Working notes: majority vote on a repeatedly read spin

1. Premises and conventions

I read one electron spin N times, N odd, with the help of an ancilla spin. The spin basis states are |0⟩ and |1⟩, the eigenstates of σz. P₀ and P₁ are the projectors on them, ⊕ is addition modulo 2, and ln is the natural logarithm. My premises are these.

(a) Before each cycle the ancilla is prepared afresh in |u⟩, with u = 0 intended and u = 1 occurring with probability a.

(b) The entangling step is the controlled flip U = P₀⊗1 + P₁⊗X, with the measured spin in the first factor and X the flip of the ancilla. I treat it as instantaneous and free of error.

(c) The ancilla is then measured projectively, with result v. The recorded bit is m = v⊕e, where e = 1 is a recording error of probability b.

(d) All the u and e of all cycles are independent of each other and of the measured spin.

(e) Between entangling steps the measured spin evolves under a Hamiltonian that commutes with σz. In sections 2 to 4 nothing else happens to it. From section 5 on it can also flip.

2. What one cycle does

U contains the measured spin through P₀ and P₁ alone, so it commutes with σz⊗1. The readout therefore leaves a spin eigenstate as it was, which is the non-demolition property.

For a spin in a superposition I need the operator that acts on it when the ancilla goes in as |u⟩ and comes out as |v⟩:

K(v,u) = ⟨v|U|u⟩ = P₀ ⟨v|u⟩ + P₁ ⟨v|X|u⟩.

The first overlap is 1 if v = u and 0 otherwise. The second is 1 if v = u⊕1 and 0 otherwise. Hence

K(v,u) = P_s with s = u⊕v.

Each cycle thus projects the spin on a definite value s. For a density matrix ρ the value s occurs with probability ⟨s|ρ|s⟩, whatever u was, so s is independent of u. After the first cycle the spin has a definite value, and without flips every later cycle finds the same one.

The recorded bit is m = v⊕e = s⊕u⊕e. It is wrong exactly when one of u and e equals 1 and the other equals 0. The error probability per readout is therefore

p = a(1−b) + b(1−a),

the same for s = 0 and s = 1. Since the pairs (u,e) of different cycles are independent, the errors of the N readouts are independent at given s. I write q = 1−p and take 0 < p < 1/2 from here on.

3. The majority vote and its bound

I accept the value that more than half of the records show. N is odd, so there is no tie. The vote fails if at least (N+1)/2 records are wrong:

P_N = Σ C(N,k) p^k q^(N−k), k from (N+1)/2 to N,

where C(N,k) is the binomial coefficient.

To bound this sum I write each weight as

p^k q^(N−k) = q^N (p/q)^k.

Because p/q < 1, the weight falls as k rises. Its largest value in the sum is at k = (N+1)/2, where it is

p^((N+1)/2) q^((N−1)/2) = (pq)^(N/2) √(p/q).

The coefficients that remain add up to half of 2^N, because C(N,k) = C(N,N−k) pairs the upper half of the values of k with the lower half. So

P_N ≤ 2^(N−1) (pq)^(N/2) √(p/q) = ½ √(p/q) [4p(1−p)]^(N/2).

The prefactor ½√(p/q) is below 1, and this gives the simpler statement

P_N ≤ [4p(1−p)]^(N/2).

The bracket equals 1 − (1−2p)², which is below 1 for p < 1/2. The error is thus suppressed exponentially in N. With g = 2√(pq) < 1 the sharper bound reads P_N ≤ ½√(p/q) g^N. At N = 1 it becomes p, which is P₁ itself.

4. The exponent cannot be improved, and each pair of readouts helps

I keep the first term of the sum alone. Its coefficient C(N,(N+1)/2) is the largest of the N+1 binomial coefficients, and these add up to 2^N, so it is at least 2^N/(N+1). Therefore

√(p/q) g^N/(N+1) ≤ P_N ≤ ½ √(p/q) g^N.

I take the logarithm, divide by N and let N grow. The terms ln(N+1)/N and (constant)/N vanish, and both sides give the same limit:

−(1/N) ln P_N → λ, with λ = ln(1/g) = ½ ln(1/[4p(1−p)]).

So λ is the decay rate itself and not a bound on it.

I also want the gain from two further readouts. They can change the verdict only if the first N votes stood at a margin of one. There are two such cases.

Wrong majority by one, then two correct votes. The probability is C(N,(N+1)/2) p^((N+1)/2) q^((N−1)/2) q², and this repairs an error.

Correct majority by one, then two wrong votes. The probability is C(N,(N+1)/2) p^((N−1)/2) q^((N+1)/2) p², and this creates an error.

The factor (pq)^((N+1)/2) is common to both, with q left over in the first and p in the second. The net gain is

d_N = P_N − P_(N+2) = (1−2p) C(N,(N+1)/2) (pq)^((N+1)/2) > 0.

Without flips, then, P_N falls at every step N → N+2, and no finite N is best.

5. Flips between the readouts

Now I let the measured spin flip with probability f in each of the N−1 intervals between successive entangling steps, independently of everything else, with 0 < f < 1/2. If flips in both directions have the same rate Γ and the interval lasts τ, the probability w that the spin differs from its value at the start of the interval obeys

dw/dt = Γ(1−w) − Γw, w(0) = 0,

where an even number of flips within the interval counts as no flip. The solution at t = τ is

f = ½ (1 − e^(−2Γτ)).

The value to be inferred is s₁, the one found by the first entangling step. I call E_N the probability that the majority vote misses it.

Let b_i = 1 if the spin flips in interval i, and b_i = 0 if not. The relative state at readout j is

t_j = b₁⊕…⊕b_(j−1), t₁ = 0.

At a given flip pattern, vote j is wrong about s₁ with probability p if t_j = 0 and with probability q if t_j = 1. Let W be the number of wrong votes.

Lemma. Given that the number of flips is odd, the majority vote is wrong with probability exactly 1/2.

Proof. I reverse the pattern in time, b*_i = b_(N−i). Its relative states are

t*_j = b_(N−1)⊕…⊕b_(N−j+1) = t_N ⊕ t_(N−j+1).

For an odd number of flips t_N = 1, so t*_j is the opposite of t_(N−j+1). Each vote of the reversed pattern has the complementary error probability of its mirror vote. The number of wrong votes in the reversed pattern is therefore distributed as N−W. As N is odd, the reversed pattern fails with probability Pr(N−W > N/2) = Pr(W < N/2) = 1 − Pr(W > N/2). Reversal keeps the number of flips, hence also the probability of the pattern, and maps the odd patterns one to one onto themselves. Averaged over the odd patterns, the failure probability equals one minus itself, so it is 1/2. ∎

The probability O_N of an odd number of flips follows from the mean of (−1)^(number of flips). By independence this mean is (1−2f)^(N−1), and it also equals (1−O_N) − O_N. Thus

O_N = ½ [1 − (1−2f)^(N−1)].

I now split E_N into no flip, an odd number of flips, and an even number of at least two:

E_N = (1−f)^(N−1) P_N + ½ O_N + R_N.

For the remainder, R_N is not negative, and it is at most the probability of two or more flips. Summing over the pairs of intervals gives

0 ≤ R_N ≤ C(N−1,2) f².

As a check I write out N = 3. The pattern with two flips has error probabilities p, q, p for the three votes. Two or more are wrong with probability p² + 2pq²: either both votes of error p are wrong, or one of them is wrong together with the middle one. So

E₃ = (1−f)² (3p² − 2p³) + f(1−f) + f² (p² + 2pq²).

6. The best N is finite

Dropping the first and last terms of the split leaves

E_N ≥ ¼ [1 − (1−2f)^(N−1)].

This floor is made by the flips alone. It grows with N and tends to 1/4.

I next need one N whose error lies below 1/4. By section 3 there is an odd M ≥ 3 with P_M < 1/8. The chance of any flip in M−1 intervals is at most (M−1)f, so

E_M ≤ P_M + (M−1) f.

For f < 1/[8(M−1)] this is below 1/4. The floor then exceeds E_M for all N beyond some finite value, and those N cannot be best. A finite set of candidates is left, and it has a minimum. For each p < 1/2, a sufficiently small but nonzero f therefore makes the best N finite.

The same inequality shows what can be reached. I choose N as the smallest odd integer that is not below ln(1/f)/λ. Then g^N ≤ f and P_N < f/2, while N−1 < ln(1/f)/λ + 1. Hence

E_N < f [3/2 + ln(1/f)/λ].

At fixed p the minimum error is thus at most of order f ln(1/f) as f → 0.

7. A stopping rule to first order in f

At fixed N I expand the split of section 5. The no-flip term gives P_N − (N−1) f P_N, the odd term gives (N−1) f/2, and R_N is of second order:

E_N = P_N + (N−1) f (½ − P_N) + O(f²).

P_N falls with N, so the coefficient of f grows with N. Subtracting the expressions for N+2 and N, with P_(N+2) = P_N − d_N, I get

E_(N+2) − E_N = −d_N [1 − (N+1) f] + f (1 − 2P_N) + O(f²).

To this order two more readouts pay as long as d_N [1 − (N+1) f] exceeds f (1 − 2P_N).

8. Use for initialisation

To initialise by measurement I need the value s_N at the last entangling step and not s₁. For an even number of flips the two values agree. For an odd number they are opposite, and the vote then misses s_N with probability 1 − 1/2 = 1/2. Both parts of the error are unchanged, so the majority vote names s_N with the same error E_N.

9. Recursion for the full E_N

Let u_n(k,t) be the probability that after n readouts k votes are wrong about s₁ and the relative state is t. The start is u₁(0,0) = q and u₁(1,0) = p, with all other entries zero. The interval mixes the relative states,

v(k,t) = (1−f) u_n(k,t) + f u_n(k,1−t),

and the next vote gives

u_(n+1)(k,0) = q v(k,0) + p v(k−1,0),
u_(n+1)(k,1) = p v(k,1) + q v(k−1,1).

E_N is the sum of u_N(k,t) over both t and over k > N/2. No order in f has been dropped.

10. Numerical illustration: an electron spin in a GaAs dot

My model is a pair of gate-defined GaAs dots with one electron in each. One spin is measured and the other is the ancilla. The formulas contain a, b, Γ and τ alone, so no bulk constant of GaAs enters. All four are assumed parameters of the model: ancilla preparation error a = 0.05, recording error b = 0.10, flip rate Γ = 400 s⁻¹ in each direction, and interval τ = 4 × 10⁻⁶ s.

They give

p = 0.140,
f = 0.00160,
4p(1−p) = 0.482,
λ = 0.365 per readout.

The sum of section 3 and the recursion of section 9 then yield:

N = 1: P_N = 0.140, E_N = 0.140
N = 3: P_N = 0.0533, E_N = 0.0547
N = 5: P_N = 0.0220, E_N = 0.0250
N = 7: P_N = 0.00943, E_N = 0.0141
N = 9: P_N = 0.00414, E_N = 0.01042
N = 11: P_N = 0.00184, E_N = 0.009716
N = 13: P_N = 8.30 × 10⁻⁴, E_N = 0.01027

The error without flips falls throughout the list. The error with flips has its minimum at N = 11. Larger N are ruled out by the floor of section 6: at N = 15 it is already 0.01095, above the minimum of the list, and it grows from there. The minimum is therefore the best over all odd N.

At N = 11 the bound ½√(p/q) g^N is 0.00363, and the simpler bound [4p(1−p)]^(N/2) is 0.0180. Both lie above P₁₁. The split of section 5 confines E₁₁ between 0.009687 and 0.009802, and the value from the recursion lies inside. Its odd-flip part ½O₁₁ is 0.00787, which is larger than P₁₁: at the best N, most of the error in this model comes from flips.

The number of readouts N is varied in the plot at fixed p = 0.140 and f = 0.00160, which shows P_N with its bound ½√(p/q) g^N, the full error E_N, and the odd-flip part ½O_N from N = 3 on. E_N stays close to P_N at small N, then levels off and turns upward after N = 11, as the rising odd-flip part takes over from the falling P_N.

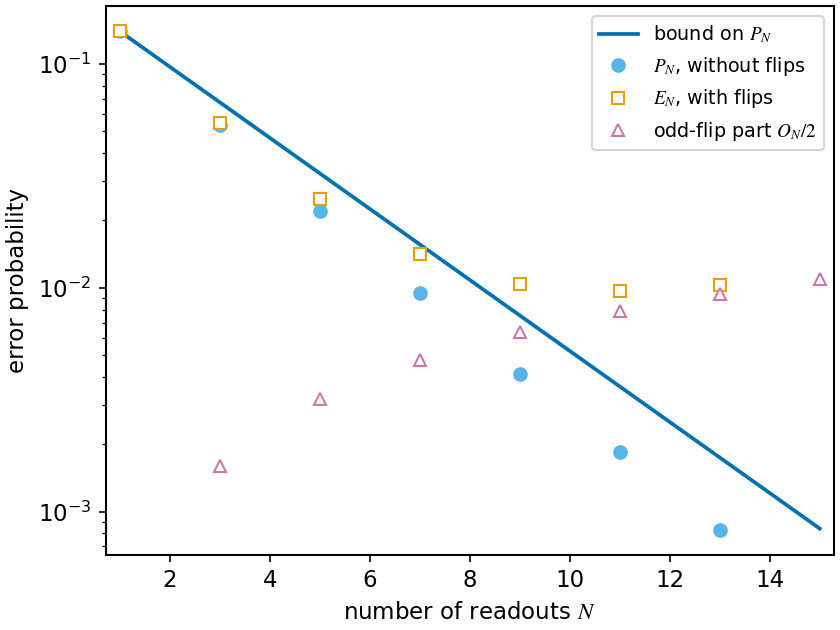

The stopping rule agrees. To first order in f, the step from 9 to 11 readouts changes the error by −6.74 × 10⁻⁴, and the step from 11 to 13 changes it by 5.98 × 10⁻⁴.

The best vote lowers the error from 0.140 for a single readout to 0.00972, a factor of 14.4. The time from the first to the last entangling step is (N−1)τ = 4.00 × 10⁻⁵ s.